# Counting the three-phase triangles of an isothermal M–Si–O phase diagram

An isothermal section of the system formed by a metal M, silicon and oxygen states which phases coexist at each overall composition. Let it have $b$ binary compounds on its edges and $i$ ternary compounds inside. Under the four premises below, the section consists of $1+b+2i$ three-phase triangles, separated by $b+3i$ interior tie lines. An oxide is stable in contact with silicon when a tie line joins the two, so these counts test whether the set of tie lines used to judge the contact is complete.

## 1. Conventions and premises

A composition is a point $\mathbf r=(x,y)$, where $x$ is the atomic fraction of Si and $y$ that of O. The fraction of M is $1-x-y$. All compositions fill the **composition triangle**, with corners M at $(0,0)$, Si at $(1,0)$ and O at $(0,1)$.

Phase $k$ has the composition $\mathbf r_k$ and the Gibbs energy of formation $g_k$ **per mole of atoms**. The pure elements have $g_k=0$. Plotting $g_k$ vertically above the composition triangle turns each phase into a point $P_k=(\mathbf r_k,g_k)$ in three dimensions.

- **P1. Bulk equilibrium.** The system is closed and is held at fixed temperature $T$ and pressure $p$. Its Gibbs energy is the sum of the contributions of its phases, with interface and strain energies set to zero. Equilibrium is the state of lowest Gibbs energy.
- **P2. Line compounds.** The phases come from a finite list, and each has its own fixed composition, so that it is a single point of the section. The list holds the three elements, $b$ binary compounds on the edges and $i$ ternary compounds strictly inside. The oxygen corner is pure O₂ at pressure $p$. The number $b$ covers all three edges: metal oxides, silicon oxides and silicides.
- **P3. Stability.** Each listed phase has a strictly lower Gibbs energy than any mixture of the other listed phases with the same overall composition.
- **P4. Non-degeneracy.** A non-vertical plane that has no point $P_k$ below it is called a *supporting plane*. No supporting plane contains more than three of the points $P_k$.

P4 is a condition on the points $P_k$, energies included. It allows three compositions $\mathbf r_k$ to lie on one straight line, as those of a metal oxide, SiO₂ and a silicate made from the two do.

## 2. Equilibrium as a lower convex hull

Let a fraction $f_k\ge 0$ of all atoms be in phase $k$. Conservation of atoms and P1 give the overall composition $\mathbf r$ and the Gibbs energy $G$ per mole of atoms:

$$\sum_k f_k=1,\qquad \mathbf r=\sum_k f_k\,\mathbf r_k,\qquad G=\sum_k f_k\,g_k. \tag{1}$$

The absolute Gibbs energies of the elements would add the same amount to every mixture of composition $\mathbf r$. Working with formation energies therefore leaves the equilibrium unchanged.

By Eq. (1), the point $(\mathbf r,G)$ is a weighted average of the points $P_k$. The set of all such averages is their convex hull. Equilibrium at composition $\mathbf r$ is the lowest point of this hull on the vertical line through $\mathbf r$, so the phase diagram is the lower surface of the hull seen from above.

To test whether a mixture lies on that surface, write a non-vertical plane as

$$\ell(\mathbf r)=\mu_\mathrm{M}\,(1-x-y)+\mu_\mathrm{Si}\,x+\mu_\mathrm{O}\,y, \tag{2}$$

and define the height of each phase above it:

$$d_k=g_k-\ell(\mathbf r_k). \tag{3}$$

The function $\ell$ is linear apart from a constant, and the $f_k$ sum to one, so $\ell(\mathbf r)=\sum_k f_k\,\ell(\mathbf r_k)$. Subtracting this from the expression for $G$ in Eq. (1) gives

$$G-\ell(\mathbf r)=\sum_k f_k\,d_k. \tag{4}$$

For a supporting plane all $d_k\ge0$, and no mixture has $G<\ell(\mathbf r)$. A mixture of phases that touch the plane has $G=\ell(\mathbf r)$ and is therefore an equilibrium state. A mixture containing any phase with $d_k>0$ lies above the plane. The coefficients $\mu_\mathrm{M}$, $\mu_\mathrm{Si}$ and $\mu_\mathrm{O}$ are the chemical potentials shared by the touching phases, per mole of atoms and measured from the pure elements.

## 3. The section is tiled by triangles

**The facets cover the section once.** The convex hull of finitely many points is a convex polytope. By the standard properties of such polytopes, its lower surface consists of flat convex polygons, called facets, whose corners are among the $P_k$. Each facet lies in a supporting plane, and two facets that meet share a whole side or a single corner. Because the three elements are listed, every composition can be realised, and the vertical line through it meets the lower surface once. The projected facets thus cover the composition triangle without gaps or overlaps.

**Each facet is a triangle.** A facet has at least three corners. By P4 its plane contains at most three of the $P_k$. It therefore has three corners, and its projection is a *three-phase triangle*. The sides of these triangles are the *tie lines*.

**Each phase is a corner of every triangle that contains its composition.** Suppose that $\mathbf r_k$ lay inside a triangle, or on one of its sides, without being a corner. A mixture of the corner phases would then have the composition $\mathbf r_k$ and the energy $\ell(\mathbf r_k)$, where $\ell$ is the plane of that facet. Since the plane is supporting, $\ell(\mathbf r_k)\le g_k$. This contradicts P3.

The section is therefore a *triangulation* of the listed compositions: a tiling by triangles that meet side to side, in which every listed phase is a vertex and no other vertex occurs.

The same reasoning gives a test for a single triangle. Take three phases whose compositions are not collinear. Put their atomic fractions $(1-x-y,\;x,\;y)$ in the rows of a matrix $C$ and their energies in a column $\mathbf g$. By Eq. (2), the plane through them has the coefficients

$$\boldsymbol\mu=C^{-1}\mathbf g. \tag{5}$$

If Eq. (3) gives $d_k>0$ for all other phases, this plane is supporting and the three phases form a triangle of the diagram. Adding the second and third columns of $C$ to the first turns its rows into $(1,x,y)$, so $|\det C|$ is twice the area of the triangle. The composition triangle has area $1/2$, which makes $|\det C|$ the fraction of the section that the three-phase triangle covers.

## 4. Counting triangles and tie lines

### Triangles

Let $N_\triangle$ be the number of three-phase triangles, and add up all their interior angles in two ways. Taken triangle by triangle, the sum is $\pi N_\triangle$.

Taken vertex by vertex, the sum has three kinds of contribution. The triangles leave no gaps and do not overlap, so the angles at a vertex fill all of the section around that vertex.

1. At an element, they fill the corner angle of the composition triangle. The three corners together contribute $\pi$.
2. At a binary compound, they fill the half-plane on the inner side of the edge. Each binary contributes $\pi$.
3. At a ternary compound, they fill a complete turn. Each ternary contributes $2\pi$.

Equating the two sums gives

$$\pi N_\triangle=\pi+\pi b+2\pi i,$$

and hence

$$\boxed{N_\triangle=1+b+2i.} \tag{6}$$

### Tie lines

The three elements and the $b$ binaries cut the perimeter into $N_\mathrm{e}=3+b$ edge segments. Each of these is a side of one triangle. Each of the $N_\mathrm{t}$ interior tie lines has a triangle on both sides. Counting the three sides of every triangle therefore counts the edge segments once and the interior tie lines twice:

$$3N_\triangle=N_\mathrm{e}+2N_\mathrm{t}.$$

Inserting Eq. (6) gives $2N_\mathrm{t}=3+3b+6i-(3+b)=2b+6i$, so that

$$\boxed{N_\mathrm{t}=b+3i.} \tag{7}$$

### Two checks

Euler's formula for a polygon divided into cells requires that vertices minus sides plus cells equal one. There are $3+b+i$ vertices and $N_\mathrm{e}+N_\mathrm{t}=3+2b+3i$ sides, and indeed

$$(3+b+i)-(3+2b+3i)+(1+b+2i)=1.$$

For a direct count, divide each edge into $n$ equal parts and draw the grid of lines parallel to the edges. Its vertices give $b=3(n-1)$ and $i=(n-1)(n-2)/2$. Its rows hold $1,3,\dots,2n-1$ small triangles, which add up to $n^2$. Equation (6) gives $1+3(n-1)+(n-1)(n-2)=n^2$ as well.

## 5. Using the count to judge contact with silicon

### The contact criterion

Call two phases *stable in contact* if no rearrangement of their atoms among the listed phases lowers the Gibbs energy. If an oxide and Si are joined by a tie line, both touch the plane of an adjoining triangle. By Eq. (4), every mixture of the two is then an equilibrium state.

Conversely, suppose that a mixture of the oxide and Si is an equilibrium state. Its composition lies in some triangle, and its energy lies on the plane of that triangle. Equation (4) then forces $d_k=0$ for both phases. Both are corners of that triangle, so a tie line joins them.

Hence **an oxide is stable in contact with Si if and only if the two share a tie line**. The argument holds for any other pair of phases too.

### The crossing rule

Let the segment between two phases cross the segment between two others. The composition at the crossing can be made from either pair, so a balanced reaction converts one pair into the other. The pair with the higher Gibbs energy is not an equilibrium state. By the contact criterion, its segment is not a tie line.

### The completeness test

Call a drawing of interior segments between phases *admissible* if no two segments cross and none passes through a third phase. By the triangulation theorem for planar point sets, any admissible drawing can be extended to a triangulation of the same points by adding segments. The counting in Section 4 used geometry and no energies, so every such triangulation has $b+3i$ interior segments. Three consequences follow.

- A drawing with more than $b+3i$ interior segments is not admissible and cannot be the phase diagram.
- If $N'$ distinct interior tie lines have been established, then $b+3i-N'$ remain to be found. While this number is positive, the absence of a line between an oxide and Si does not by itself show that they react.
- If $b+3i$ interior tie lines have been established, the set is complete. Every oxide that is then not joined to Si, by an interior line or an edge segment, can lower its Gibbs energy by reacting with Si.

All triangulations of one list have the same counts, so the count does not select the equilibrium triangulation. That selection needs the energies, through the crossing rule or Eq. (5). The count also refers to the list as given. If one more compound is listed and P3 and P4 hold for the enlarged list, a binary adds one triangle and one interior tie line, and a ternary adds two triangles and three interior tie lines.

## 6. Illustration: a model of Al–Si–O

### The count

Take a model whose phases are Al, Si, O₂, Al₂O₃, SiO₂ and mullite, the last idealised as the line compound 3Al₂O₃·2SiO₂, or Al₆Si₂O₁₃. The compounds have these coordinates:

| Compound | Atoms per formula unit | $x$ | $y$ |
|---|---|---|---|
| Al₂O₃ | 5 | 0 | 3/5 |
| SiO₂ | 3 | 1/3 | 2/3 |
| Mullite | 21 | 2/21 | 13/21 |

Mullite lies on the straight line from Al₂O₃ to SiO₂. It contains all three elements, so it is inside the composition triangle and counts as a ternary. With $b$ = 2 and $i$ = 1, Eqs. (6) and (7) require **5 triangles and 5 interior tie lines**.

### The possible diagrams

Six phases form 15 pairs. Five of these are edge segments. Three more pass through a third phase and are ruled out: Al–O₂, Si–O₂ and Al₂O₃–SiO₂. Seven candidates remain.

The segments from mullite to O₂, Al₂O₃ and SiO₂ cross no other candidate, so they belong to every complete drawing. The count calls for two more out of Al–SiO₂, Al–mullite, Si–Al₂O₃ and Si–mullite.

These four lie in the convex region whose boundary runs through Al, Si, SiO₂, mullite and Al₂O₃ in that order. Two of them cross when their ends alternate along this boundary. Thus Si–Al₂O₃ crosses both Al–mullite and Al–SiO₂, and Si–mullite crosses Al–SiO₂. Three of the six ways to choose two segments are left, giving three complete drawings.

Let $G_\mathrm{A}$, $G_\mathrm{S}$ and $G_\mathrm{m}$ be the Gibbs energies of formation of Al₂O₃, SiO₂ and mullite **per mole of formula units**. Define

$$\delta=G_\mathrm{m}-3G_\mathrm{A}-2G_\mathrm{S},\qquad D=2G_\mathrm{A}-3G_\mathrm{S}.$$

Here $\delta$ is the Gibbs energy of forming mullite from the two oxides, and P3 requires $\delta$, $G_\mathrm{A}$ and $G_\mathrm{S}$ to be negative. The quantity $D$ belongs to the reaction 4 Al + 3 SiO₂ → 2 Al₂O₃ + 3 Si.

The crossing of Al–mullite with Si–Al₂O₃ corresponds to

$$8\,\mathrm{Al}+3\,\mathrm{Al_6Si_2O_{13}}\to13\,\mathrm{Al_2O_3}+6\,\mathrm{Si},$$

$$\Delta G_1=13G_\mathrm{A}-3G_\mathrm{m}=2D-3\delta. \tag{8}$$

The crossing of Al–SiO₂ with Si–mullite corresponds to

$$12\,\mathrm{Al}+13\,\mathrm{SiO_2}\to2\,\mathrm{Al_6Si_2O_{13}}+9\,\mathrm{Si},$$

$$\Delta G_2=2G_\mathrm{m}-13G_\mathrm{S}=3D+2\delta. \tag{9}$$

Each complete drawing contains one segment from each of these two crossings. By the crossing rule, the signs of $\Delta G_1$ and $\Delta G_2$ decide which. With $\delta<0$ the cases are:

| Diagram | Remaining two tie lines | Condition | Al₂O₃ stable on Si? |
|---|---|---|---|
| I | Si–Al₂O₃, Si–mullite | $D<3\delta/2$ | yes |
| II | Al–mullite, Si–mullite | $3\delta/2<D<-2\delta/3$ | no |
| III | Al–mullite, Al–SiO₂ | $D>-2\delta/3$ | no |

At either boundary value of $D$, two crossing segments would both be equilibrium pairs. Tie lines do not cross under P1–P4, so the premises exclude these two values.

### Numbers

Set $T$ = 1200 K and $p$ = 100 kPa. Take the assumed round values $G_\mathrm{A}$ = −1300 kJ/mol, $G_\mathrm{S}$ = −700 kJ/mol and $\delta$ = −20 kJ/mol. All results below belong to the model defined by these assumed parameters.

They give $G_\mathrm{m}$ = -5320 kJ/mol and $D$ = -500 kJ/mol. Equations (8) and (9) give $\Delta G_1$ = -940 kJ and $\Delta G_2$ = -1540 kJ per mole of reaction as written.

The negative $\Delta G_2$ removes Al–SiO₂ and establishes Si–mullite. Four interior tie lines are now known, all ending at mullite, and Eq. (7) shows that one is missing. It must be a diagonal of the remaining quadrilateral Al–Si–mullite–Al₂O₃, so it is the line that decides the contact of Al₂O₃ with Si. The negative $\Delta G_1$ removes Al–mullite and establishes Si–Al₂O₃. The model has diagram I.

Equation (5) confirms this without using the count. The energies $g_k$ of Al₂O₃, SiO₂ and mullite are -260.0, -233.3 and -253.3 kJ per mole of atoms. The table lists the plane of each triangle, the smallest height $d_\mathrm{min}$ among the three phases that are not its corners, and the area fraction $|\det C|$. Energies are in kJ per mole of atoms.

| Triangle | $\mu_\mathrm{Al}$ | $\mu_\mathrm{Si}$ | $\mu_\mathrm{O}$ | $d_\mathrm{min}$ | Area fraction |
|---|---|---|---|---|---|
| Al, Si, Al₂O₃ | 0 | 0 | -433.3 | 14.92 | 0.6000 |
| Si, Al₂O₃, mullite | -117.5 | 0 | -355.0 | 3.33 | 0.0762 |
| Si, SiO₂, mullite | -128.3 | 0 | -350.0 | 1.33 | 0.1905 |
| O₂, Al₂O₃, mullite | -650.0 | -710.0 | 0 | 3.33 | 0.0381 |
| O₂, SiO₂, mullite | -653.3 | -700.0 | 0 | 1.33 | 0.0952 |

Every $d_\mathrm{min}$ is positive, so each row is a triangle of the diagram. The area fractions add up to one, so no further triangle fits. The number of rows equals the 5 required by Eq. (6).

The table also verifies P3 and P4 for the model. Each phase is a corner of a tabulated triangle and cannot be mixed from the other two corners. Any mixture of other phases with its composition thus contains a phase above that plane and has a higher energy, which is P3. Next, mix in equal parts all phases that touch any one supporting plane. This is an equilibrium state with its composition in a tabulated triangle, so by Eq. (4) all its phases are corners of that triangle, which is P4.

### The contact of Al₂O₃ with Si

A plane through Si and Al₂O₃ has $\mu_\mathrm{Si}=0$ and $2\mu_\mathrm{Al}+3\mu_\mathrm{O}=G_\mathrm{A}$. Eliminating $\mu_\mathrm{Al}$ from Eq. (3) gives the heights of the other four phases:

$$d_\mathrm{Al}=\frac{3\mu_\mathrm{O}-G_\mathrm{A}}{2},\qquad d_\mathrm{mullite}=\frac{2G_\mathrm{S}+\delta-4\mu_\mathrm{O}}{21},$$

$$d_\mathrm{SiO_2}=\frac{G_\mathrm{S}-2\mu_\mathrm{O}}{3},\qquad d_\mathrm{O_2}=-\mu_\mathrm{O}.$$

The plane is supporting when none of these is negative. Aluminium sets the lower bound on $\mu_\mathrm{O}$. Because $\delta$ and $G_\mathrm{S}$ are negative, mullite sets the tightest upper bound:

$$\frac{G_\mathrm{A}}{3}\le\mu_\mathrm{O}\le\frac{G_\mathrm{S}}{2}+\frac{\delta}{4}. \tag{10}$$

The two bounds are the oxygen potentials of the two triangles that share the Si–Al₂O₃ tie line. By Eq. (8), their difference is $-\Delta G_1/12$. In the model, Al₂O₃ therefore coexists with Si for $\mu_\mathrm{O}$ from -433.3 kJ/mol, where Al joins the pair, to -355.0 kJ/mol, where mullite joins it, a window of 78.3 kJ per mole of oxygen atoms.

Which phase drops below the plane through Si and Al₂O₃ first when the oxygen potential leaves this window? The plot shows the heights of Al, mullite and SiO₂ above that plane against $\mu_\mathrm{O}$, for $G_\mathrm{A}$ = −1300 kJ/mol, $G_\mathrm{S}$ = −700 kJ/mol and $\delta$ = −20 kJ/mol; O₂ lies far above the plane and is left out. All three heights are positive only between the zero of Al at -433.3 kJ/mol and that of mullite at -355.0 kJ/mol, which comes just before SiO₂ reaches the plane at -350.0 kJ/mol.

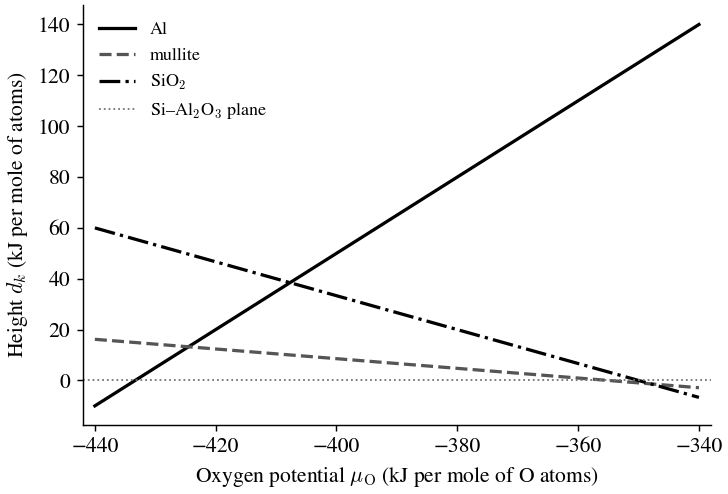

